Conveyor film thickness from the integrated footprint

A zinc oxide film grows on a substrate that a belt carries through a steady, atmospheric-pressure reactor fed with diethylzinc and an oxygen source. The growth rate differs from place to place under the injector. The thickness that leaves the reactor follows from the integral of this rate along the belt, and a balance of zinc turns that integral into a formula with the feed, the belt speed and the deposited fraction.

1. Premises and conventions

The coordinates are fixed to the reactor. The x axis points along the belt motion, y runs across the belt from −W/2 to W/2, and deposition takes place for 0 ≤ x ≤ L. The growth rate R(x, y) ≥ 0 is the film thickness added per unit time to the surface that is momentarily at (x, y). Its graph over the zone is called the footprint. The following premises hold.

(a) The belt moves at constant speed V > 0 and carries a flat, rigid substrate surface that fills the width W without gaps.

(b) The reactor is steady: R at a fixed reactor position does not depend on time.

(c) The surface enters at x = 0 without a film. Deposited material stays where it lands on the substrate, and the film has a uniform density ρ.

(d) N is the molar feed rate of diethylzinc, the zinc-bearing reactant. The oxygen source is not counted in N. The fraction E of the fed zinc ends in the film on the width W; the fraction 1 − E leaves with the exhaust or deposits elsewhere.

(e) The film is stoichiometric ZnO. One molecule Zn(C₂H₅)₂ holds one zinc atom, and so does one formula unit ZnO. The film mass M per mole of deposited diethylzinc is therefore the molar mass of ZnO, not that of diethylzinc.

2. From the footprint to the thickness

Follow one point of the substrate, at fixed y, that enters the zone at time t₀. Its reactor coordinate at a later time t is

X(t) = V(t − t₀).

By premise (c), its film thickness η changes by local growth alone:

dη/dt = R(X(t), y), with η(t₀) = 0.

The point leaves the zone at t₀ + L/V. Integration over its stay gives the final thickness

h(y) = ∫ R(V(t − t₀), y) dt, from t = t₀ to t₀ + L/V.

Substitute x = V(t − t₀). Then dt = dx/V, and the limits become 0 and L:

h(y) = (1/V) ∫₀ᴸ R(x, y) dx.   (1)

The entry time t₀ has dropped out. Two points on the same line y that enter at different times pass through the same sequence of growth rates and end with the same thickness. This is the sense in which belt motion removes streamwise non-uniformity: the finished film does not vary along the belt, whatever the shape of R in x.

The film still inside the zone does vary along x. Stopping the integration at position x gives its thickness there,

H(x, y) = (1/V) ∫₀ˣ R(x′, y) dx′, so that V ∂H/∂x = R.

H rises from zero at the entrance to h(y) at the exit. Equation (1) therefore applies to points that have crossed the whole zone.

3. From the zinc balance to the thickness

The film volume deposited per unit time in the whole zone is the integral of R over its area. With equation (1) it becomes

∫∫ R dx dy = V ∫ h(y) dy = V W h̄,

where h̄ = (1/W) ∫ h(y) dy, taken from −W/2 to W/2, is the thickness averaged across the belt. Multiplication by ρ gives the film mass deposited per unit time, ρVWh̄.

The same mass rate follows from the feed. Zinc enters the film at the molar rate EN, and each mole of it brings the film mass M. Equating the two rates,

ρ V W h̄ = E N M,

and therefore

h̄ = E N M/(ρ W V).   (2)

If R does not depend on y, then h(y) = h̄, and equations (1) and (2) combine to

h = (1/V) ∫₀ᴸ R(x) dx = E N M/(ρ W V).   (3)

The units agree: NM is a mass per time, and ρWV is a mass per time and per length, so the quotient is a length.

The pressure does not appear explicitly in equation (3). At fixed N, M, ρ, W and V it can change h through E alone. The speed may also act through E, if the belt alters the gas flow or the surface reaction. Taking the logarithm of equation (3) and differentiating at fixed N, M, ρ and W gives

d ln h/d ln V = −1 + d ln E/d ln V.

The thickness is thus inversely proportional to V over a range of speeds in which E is constant.

4. Variations that remain

Variation across the belt. The integral in equation (1) runs over x at fixed y, so it does not average over y. Let R(x, y) = A(x)[1 + δ(2y/W)²], with a constant δ > −1. The bracket passes unchanged through the integral over x. Its average over the width is

(1/W) ∫ [1 + δ(2y/W)²] dy = 1 + δ/3,

and hence

h(y)/h̄ = [1 + δ(2y/W)²]/(1 + δ/3).

For δ ≠ 0 the film differs between centre and edge at every belt speed, while equation (2) still gives its average.

Variation in time. Drop premise (b) and let the rate be R(x, t), uniform in y. A point that enters at t₀ reaches x at the time t₀ + x/V, so its final thickness is

h(t₀) = (1/V) ∫₀ᴸ R(x, t₀ + x/V) dx.

Now t₀ remains in the result. Consider a footprint that pulsates in phase everywhere, R(x, t) = R₀(x)[1 + ε cos ωt], with 0 < ε < 1. Let h₀ be the thickness for ε = 0. Writing the cosine as the real part of an exponential gives

h(t₀)/h₀ = 1 + ε Re[G exp(iωt₀)],

G = ∫₀ᴸ R₀(x) exp(iωx/V) dx / ∫₀ᴸ R₀(x) dx.   (4)

The relative thickness ripple has the amplitude ε|G|. Since R₀ ≥ 0 and the exponential has modulus 1, the triangle inequality gives |G| ≤ 1. For ω → 0 the exponential tends to 1 throughout the zone and G → 1, so a slow drift passes into the film with its full relative amplitude. Points that enter one period 2π/ω apart lie a distance 2πV/ω apart on the substrate, which is the wavelength of the ripple. Streamwise uniformity thus rests on steadiness as well as on motion.

5. A footprint shaped by depletion

A model of reactant depletion supplies both R(x) and E, so that the two sides of equation (3) can be computed separately. Let the gas flow along +x with a constant volume flow rate Q, and let the flow alone carry diethylzinc along x. Let F(x) be the molar flow of diethylzinc, with F(0) = N. Its concentration c = F/Q is taken as uniform over the cross-section of the gas channel.

The oxygen source is supplied so that all losses of diethylzinc are first order in c with constant coefficients. The conveyed surface removes k W c moles per unit time and length, where k is a surface rate coefficient. The other walls remove K c moles per unit time and length. All zinc removed by the conveyed surface enters the film. The balance over a slice dx reads

dF/dx = −(kW + K)F/Q = −F/ℓ, with ℓ = Q/(kW + K).

Here ℓ is the depletion length. The solution that meets F(0) = N is

F(x) = N exp(−x/ℓ).

Of the zinc lost from the gas, the conveyed surface receives the fraction

φ = kW/(kW + K).

The film mass gained per unit time and length is ρWR. It equals φM times the molar loss −dF/dx, so that

R(x) = [φNM/(ρWℓ)] exp(−x/ℓ).   (5)

The zinc that reaches the film in the whole zone is φ[F(0) − F(L)]. Division by N gives

E = φ[1 − exp(−L/ℓ)].   (6)

Now integrate equation (5). Because ∫₀ᴸ exp(−x/ℓ) dx = ℓ[1 − exp(−L/ℓ)], the length ℓ in the prefactor cancels:

(1/V) ∫₀ᴸ R dx = φ[1 − exp(−L/ℓ)] NM/(ρWV) = ENM/(ρWV).

The footprint integral and the zinc balance agree, as equation (3) requires.

A plate held at rest under the same footprint for the time L/V would receive the thickness R(x)L/V. Its average over 0 ≤ x ≤ L is (1/V)∫₀ᴸ R dx = h, but its values at the two ends have the ratio

R(0)/R(L) = exp(L/ℓ).

The moving substrate receives the average h at every point instead.

For this footprint the ripple factor has a closed form. Set κ = L/ℓ, θ = ωL/V and z = x/L. Equation (4) becomes

G = ∫₀¹ exp[−(κ − iθ)z] dz / ∫₀¹ exp(−κz) dz
  = κ[1 − exp(−κ + iθ)] / {(κ − iθ)[1 − exp(−κ)]}.

The squared modulus of the bracket in the numerator is 1 − 2 exp(−κ) cos θ + exp(−2κ), and that of κ − iθ is κ² + θ². Hence

|G|² = κ²[1 − 2 exp(−κ) cos θ + exp(−2κ)] / {(κ² + θ²)[1 − exp(−κ)]²}.   (7)

6. Numerical illustration: ZnO from diethylzinc

Film density. The model film is given the density of the wurtzite crystal. The compiled room-temperature lattice constants are a = 3.25 Å and c_lat = 5.207 Å (listed by arXiv:1206.3780). The basal cell edges of length a enclose 120°, so the cell volume is (√3/2)a²c_lat. The cell holds two formula units, and the volume per formula unit is

Ω = (√3/4)a²c_lat = 23.82 Å³.

With atomic masses of 65.38 amu for zinc and 15.999 amu for oxygen, the molar mass is M = 81.38 g/mol. The density is

ρ = M/(N_A Ω) = 5.67 g/cm³,

where N_A is the Avogadro constant. Since M/ρ = N_A Ω, equation (3) can also be written h = E N N_A Ω/(WV): the thickness is the number of deposited formula units per area times the volume of each.

Reactor data. The model reactor has the following operating conditions and dimensions:

diethylzinc feed N = 3 × 10⁻⁴ mol/s
belt speed V = 10 mm/s
coated width W = 0.5 m
zone length L = 0.3 m

The depletion length is assumed to be ℓ = 0.2 m, and the share of the lost zinc that goes to the conveyed surface is assumed to be φ = 0.8. The thickness below is therefore a result of this model reactor.

Deposited fraction. Here L/ℓ = 1.50, and equation (6) gives

E = 0.8 × [1 − exp(−1.50)] = 0.621.

Footprint. Equation (5) gives a growth rate of 34.4 nm/s at the entrance and 7.68 nm/s at the exit of the zone. The ratio of the two is 4.48.

Thickness. Equation (3) gives

h = ENM/(ρWV) = 535 nm.

Numerical integration of the footprint, divided by the belt speed, gives 535 nm. Each point of the substrate spends L/V = 30 s in the zone and leaves with this thickness, although the growth rate changes along its path by the ratio stated above.

The integration of the footprint along the belt, equation (1), is plotted as the thickness H(x) of the moving film, together with the thickness R(x)L/V of a plate held at rest for the same time L/V. The feed, width and zone length are those listed above, with V = 10 mm/s, ℓ = 0.2 m and φ = 0.8. The plate's film falls from 1030 nm at the entrance to 230 nm at the exit, whereas the moving film grows from zero, ever more slowly, and leaves the zone with h = 535 nm.

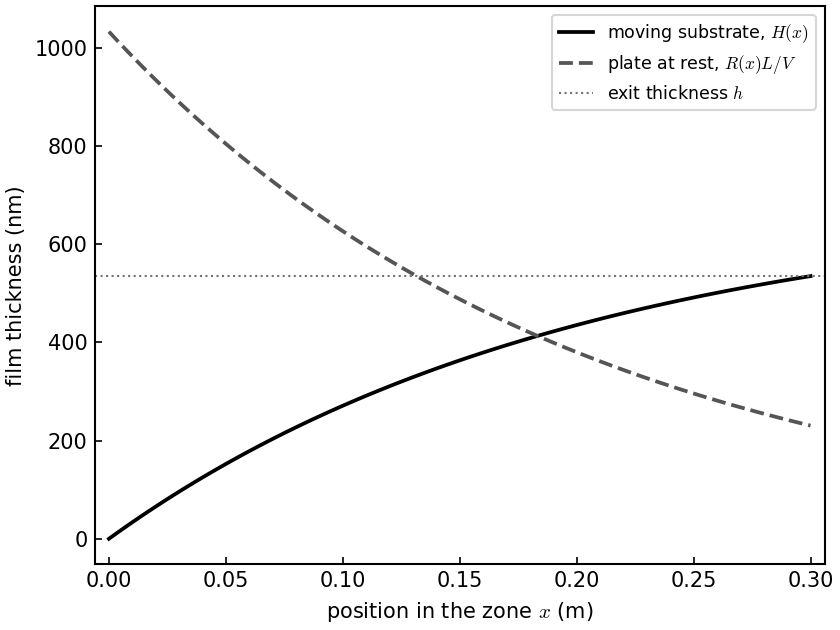

Pulsating footprint. Let the footprint of this model reactor pulsate in phase with an assumed relative amplitude ε = 0.05 and an assumed period of 60 s. The ripple on the substrate has a wavelength of 0.600 m. Equation (7) gives |G| = 0.678, so the relative amplitude of the thickness ripple is ε|G| = 0.0339, or 18.1 nm about the mean of 535 nm. With ε = 0 the ripple vanishes and the film has the uniform thickness h = 535 nm along the belt.